## The constant quenching coefficient behind the double-reciprocal law

A solution contains a sensitiser, isopropylthioxanthone, and an iodonium salt as photoacid generator at concentration $P$. The sensitiser absorbs the light. Its excited state either decays with lifetime $\tau$ or is quenched by the generator, and a quenching event can lead to acid. The double-reciprocal law connects the acid yield with $P$ and turns a straight-line plot into a value of $k_q\tau$. Its derivation treats the quenching coefficient $k_q$ as constant in time. For quenching by diffusion this is an assumption about the spatial distribution of the generator around each excited sensitiser. Dropping it bends the line and shifts the ratio of intercept to slope.

### Premises and conventions

- The yield $\phi_{\rm acid}$ is the number of acid molecules formed per photon absorbed by the sensitiser.
- One excited state takes part in quenching. The limiting yield $\phi_\infty$ is the probability that an absorbed photon produces this state, times the probability that a quenching event gives acid. Both factors are independent of $P$ and of the time of quenching.
- The light is weak. The conversion of generator is small, and each excitation finds the generator in its equilibrium distribution.
- Concentrations are molar amounts per volume, and $N_A$ is Avogadro's constant. A concentration of 1 mol m⁻³ equals 1 mmol L⁻¹.

With $q$ the fraction of excited sensitisers that are quenched before they decay,

$$\phi_{\rm acid}=\phi_\infty\,q .$$

### Where the assumption enters

Let $n(t)$ be the fraction of sensitisers, excited at $t=0$, that are still excited at time $t$. If quenching has a constant coefficient $k_q$, then

$$\frac{dn}{dt}=-\left(\frac1\tau+k_qP\right)n,\qquad n(t)=e^{-(1/\tau+k_qP)t}.$$

The fraction that decays without quenching is $\tau^{-1}\int_0^\infty n\,dt=1/(1+k_q\tau P)$. The rest is quenched:

$$q=\frac{k_q\tau P}{1+k_q\tau P},\qquad
\frac1{\phi_{\rm acid}}=\frac1{\phi_\infty}\left[1+\frac1{k_q\tau P}\right].$$

A plot of $1/\phi_{\rm acid}$ against $1/P$ is a straight line with intercept $1/\phi_\infty$ and slope $1/(\phi_\infty k_q\tau)$. Intercept over slope is $k_q\tau$.

The assumption sits in the first equation. A constant $k_q$ means that the flux of generator onto an excited sensitiser is the same at every age of the excitation. At $t=0$, however, generator molecules are present right up to contact. The steady flux belongs to a depleted profile that has yet to form.

### The time-dependent coefficient

Let the excited sensitiser and a generator ion react at their first contact, at centre-to-centre distance $R$. Let no force act between them at larger distances, and let $D$ be the sum of their diffusion coefficients. In the frame of the sensitiser, the generator concentration $c(r,t)$ obeys

$$\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial^2(rc)}{\partial r^2},\qquad c(r,0)=P\ (r>R),\qquad c(R,t)=0,\qquad c(\infty,t)=P .$$

The product $rc$ obeys the one-dimensional diffusion equation, which gives

$$c(r,t)=P\left[1-\frac Rr\,{\rm erfc}\frac{r-R}{\sqrt{4Dt}}\right].$$

The inward flux through the contact sphere, divided by $P$, is the quenching coefficient. Per mole it reads

$$k(t)=4\pi R^2DN_A\,\frac1P\left.\frac{\partial c}{\partial r}\right|_{R}
=k_0\left[1+\frac{R}{\sqrt{\pi Dt}}\right],\qquad k_0=4\pi RDN_A .$$

The constant $k_0$ is the long-time limit, and it is the $k_q$ of the double-reciprocal law. The second term describes the removal of generator that was close to the sensitiser at the moment of excitation.

The kinetic premise is now that the loss rate by quenching is $k(t)P\,n$. Since

$$\int_0^t k(t')\,dt'=k_0\left[t+2R\sqrt{\frac{t}{\pi D}}\right],$$

the surviving fraction is

$$n(t)=\exp\left[-\frac t\tau-k_0Pt-2k_0PR\sqrt{\frac{t}{\pi D}}\right].$$

### The quenched fraction in closed form

Two dimensionless numbers carry the problem:

$$x=k_0\tau P,\qquad s=\frac{R}{\sqrt{D\tau}} .$$

The first compares quenching with decay. The second compares the contact distance with the diffusion length during one lifetime. With $u=t/\tau$, the unquenched fraction is

$$1-q=\int_0^\infty e^{-(1+x)u-2xs\sqrt{u/\pi}}\,du .$$

Put $a=1+x$, $b=xs/\sqrt\pi$ and $u=v^2$. The integral becomes $\int_0^\infty 2v\,e^{-av^2-2bv}dv$. Because

$$2av\,e^{-av^2-2bv}=-\frac{d}{dv}e^{-av^2-2bv}-2b\,e^{-av^2-2bv},$$

it equals $a^{-1}\left[1-2b\int_0^\infty e^{-av^2-2bv}dv\right]$. Completing the square in the remaining integral gives

$$q=\frac{x+\sqrt\pi\,y\,e^{y^2}{\rm erfc}\,y}{1+x},\qquad y=\frac{xs}{\sqrt{\pi(1+x)}} .$$

For $s=0$ this is $x/(1+x)$, and the double-reciprocal law returns.

### The first correction

At fixed $x$ and small $s$, the factor $e^{y^2}{\rm erfc}\,y$ tends to 1. To first order in $s$,

$$q=\frac{x}{1+x}\left[1+\frac{s}{\sqrt{1+x}}\right].$$

The acid yield is raised by the relative amount $s/\sqrt{1+x}$.

For the plot, let $z=1/x$ and $Y=\phi_\infty/\phi_{\rm acid}=1/q$. Inverting the last result to first order gives the corrected law

$$\boxed{\;Y=1+z-s\sqrt{z(1+z)}\;}$$

or, in the original variables,

$$\frac1{\phi_{\rm acid}}=\frac1{\phi_\infty}\left[1+\frac1{k_0\tau P}-\frac{R}{\sqrt{D\tau}}\,\frac{\sqrt{1+k_0\tau P}}{k_0\tau P}\right].$$

The second derivative of the new term with respect to $z$ is $+\tfrac14 s\,[z(1+z)]^{-3/2}$. The plot is therefore convex to this order: its slope grows towards low generator concentration.

**Effect on intercept over slope.** Draw the tangent to the curve at some $z$. Its slope $B$ and intercept $A$ are

$$B=\frac{dY}{dz}=1-s\,\frac{2z+1}{2\sqrt{z(1+z)}},\qquad
A=Y-zB=1-\frac s2\sqrt{\frac{z}{1+z}} .$$

Against $1/P$ instead of $z$, the slope of $Y$ is $B/(k_0\tau)$. The apparent value of $k_q\tau$ is thus $K_{\rm app}=k_0\tau A/B$. Expanding the ratio to first order and using $z=1/x$,

$$\boxed{\;K_{\rm app}=k_0\tau\left[1+\frac s2\sqrt{1+k_0\tau P}\right]\;}$$

The plot overestimates $k_0\tau$, and the overestimate grows with the concentration at which the tangent is taken. The intercept is too low by the relative amount $s/(2\sqrt{1+x})$, so the limiting yield read from it is too high by the same relative amount, to first order.

**Low concentration does not remove the error.** Write the exponent as $-u-xg$ with $g=u+2s\sqrt{u/\pi}$. Averages over the weight $e^{-u}$ are

$$\langle g\rangle=1+s,\qquad \langle g^2\rangle=2+3s+\frac{4s^2}{\pi}.$$

For small $x$, $q=x\langle g\rangle-\tfrac12x^2\langle g^2\rangle+\dots$, so that

$$\frac1q=\frac{z}{\langle g\rangle}+\frac{\langle g^2\rangle}{2\langle g\rangle^2}+\dots$$

The ratio of intercept to slope in this limit is

$$\frac{K_{\rm app}}{k_0\tau}\to\frac{\langle g^2\rangle}{2\langle g\rangle}=\frac{1+\tfrac32s+2s^2/\pi}{1+s}=1+\frac s2+O(s^2).$$

This agrees with the boxed result at $P\to0$. Dilution lowers the error to $s/2$ in first order, not to zero. The reason is that the intercept depends on pairs of generator molecules competing for one excitation, through $\langle g^2\rangle$, and the early flux affects this competition differently from the mean quenching $\langle g\rangle$.

### Control of the expansion

The function $e^{y^2}{\rm erfc}\,y=(2/\sqrt\pi)\int_0^\infty e^{-v^2-2yv}dv$ is convex in $y$, equals 1 at $y=0$ and has slope $-2/\sqrt\pi$ there. For $y>0$ it lies between $1-2y/\sqrt\pi$ and 1. The first-order relative rise of the yield, $s/\sqrt{1+x}$, therefore exceeds the rise from the closed form by at most

$$\frac{2y^2}{x}=\frac{2s^2}{\pi}\,\frac{x}{1+x}<\frac{2s^2}{\pi}.$$

The second-order term in the plot follows from the same expansion. It is $s^2(z+2/\pi)$, which is itself a straight line in $z$. Up to second order, the curvature comes from the first-order term alone.

A limit on concentration follows from $q\le1$, which requires $Y\ge1$. The first-order formula for $Y$ falls below 1 when $z<s\sqrt{z(1+z)}$, that is, when

$$x>\frac1{s^2}-1 .$$

Beyond this point the closed form for $q$ must replace the expansion.

### Size in the sensitiser–iodonium solution

The solution is represented by a model with an assumed contact distance $R=$ 0.7 nm and an assumed diffusion coefficient $D=$ 1 nm² ns⁻¹. Two assumed lifetimes are compared, a short one of 10 ns and a long one of 1000 ns. The results belong to this model.

For the short lifetime, the diffusion length $\sqrt{D\tau}$ is 3.16 nm, which gives $s=$ 0.221 and $k_0\tau=$ 0.0530 m³ mol⁻¹. For the long lifetime, $s=$ 0.0221 and $k_0\tau=$ 5.30 m³ mol⁻¹. The concentrations in the table are chosen so that both lifetimes are compared at the same three values of $x$. The columns headed "first order" use $s/\sqrt{1+x}$ and $\tfrac12s\sqrt{1+x}$. Those headed "closed form" use the full expression for $q$ and its tangent.

| $\tau$ (ns) | $P$ (mol m⁻³) | $x$ | Rise of yield, first order (%) | Rise of yield, closed form (%) | Excess of $K_{\rm app}$, first order (%) | Excess of $K_{\rm app}$, closed form (%) |
|---|---|---|---|---|---|---|
| 10 | 5 | 0.265 | 19.7 | 19.0 | 12.4 | 13.3 |
| 10 | 20 | 1.06 | 15.4 | 13.9 | 15.9 | 17.6 |
| 10 | 80 | 4.24 | 9.67 | 7.59 | 25.3 | 30.7 |
| 1000 | 0.05 | 0.265 | 1.97 | 1.96 | 1.24 | 1.25 |
| 1000 | 0.2 | 1.06 | 1.54 | 1.53 | 1.59 | 1.61 |
| 1000 | 0.8 | 4.24 | 0.967 | 0.942 | 2.53 | 2.59 |

At equal $x$, the first-order corrections scale as $\tau^{-1/2}$. The two errors run in opposite directions with concentration: the relative rise of the yield shrinks as $P$ grows, while the excess of $K_{\rm app}$ increases. For the short lifetime, the limit $x=1/s^2-1$ lies at $P=$ 366 mol m⁻³, above the concentrations in the table.

Towards low concentration the excess of $K_{\rm app}$ levels off at a finite value instead of vanishing; towards high concentration it climbs while the relative rise of the yield falls, and the first-order curves separate from the closed form. Both errors are plotted against $P$ for the short lifetime $\tau=$ 10 ns, with $R=$ 0.7 nm and $D=$ 1 nm² ns⁻¹ held fixed.

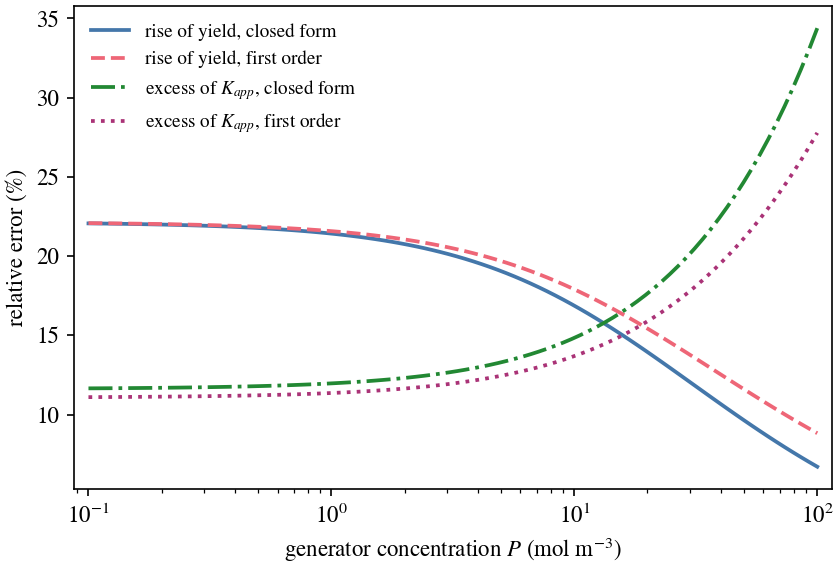

**A line through two points.** Take the short lifetime and draw a straight line through the closed-form values of $Y$ at the lowest and highest of its three concentrations, 5 and 80 mol m⁻³. Intercept over slope then gives 0.0627 m³ mol⁻¹ in place of 0.0530 m³ mol⁻¹, an excess of 18.4 %. This lies between the tangent values at the two ends.

At the intermediate concentration of 20 mol m⁻³, the line differs from the closed-form $Y$ by 0.898 %. The misfit is less than a tenth of the error in $k_0\tau$. In this model, a nearly straight plot is thus no proof that its intercept and slope give the steady coefficient.

### Correcting a measured ratio

The parameter $s$ can be expressed through the quantity that the plot is meant to deliver. From $k_0\tau=4\pi RD\tau N_A$,

$$s^2=\frac{R^2}{D\tau}=\frac{4\pi R^3N_A}{k_0\tau}.$$

The size of the correction therefore follows from $R$ and $k_0\tau$, without separate values of $D$ and $\tau$. In a first-order term, $k_0\tau$ may be replaced by $K_{\rm app}$, since the change is of second order. The boxed result for $K_{\rm app}$ then inverts to

$$k_0\tau= K_{\rm app}-\frac12\sqrt{4\pi R^3N_A\,K_{\rm app}\,(1+K_{\rm app}P)}+O(s^2),$$

where $O(s^2)$ is meant relative to $k_0\tau$ at fixed $x$, and $P$ is the concentration at which the tangent is taken.

For the short lifetime and $P=$ 20 mol m⁻³, the closed form gives a tangent ratio $K_{\rm app}=$ 0.0623 m³ mol⁻¹. The inversion returns 0.0528 m³ mol⁻¹, against the model's 0.0530 m³ mol⁻¹. The correction removes more than half of the error in this case.

The double-reciprocal law thus keeps its form when $s\to0$ at fixed $k_0\tau P$. For finite $s$, its ratio of intercept to slope contains the early flux as well as the steady one, and the relative excess begins as $\tfrac12(R/\sqrt{D\tau})\sqrt{1+k_0\tau P}$.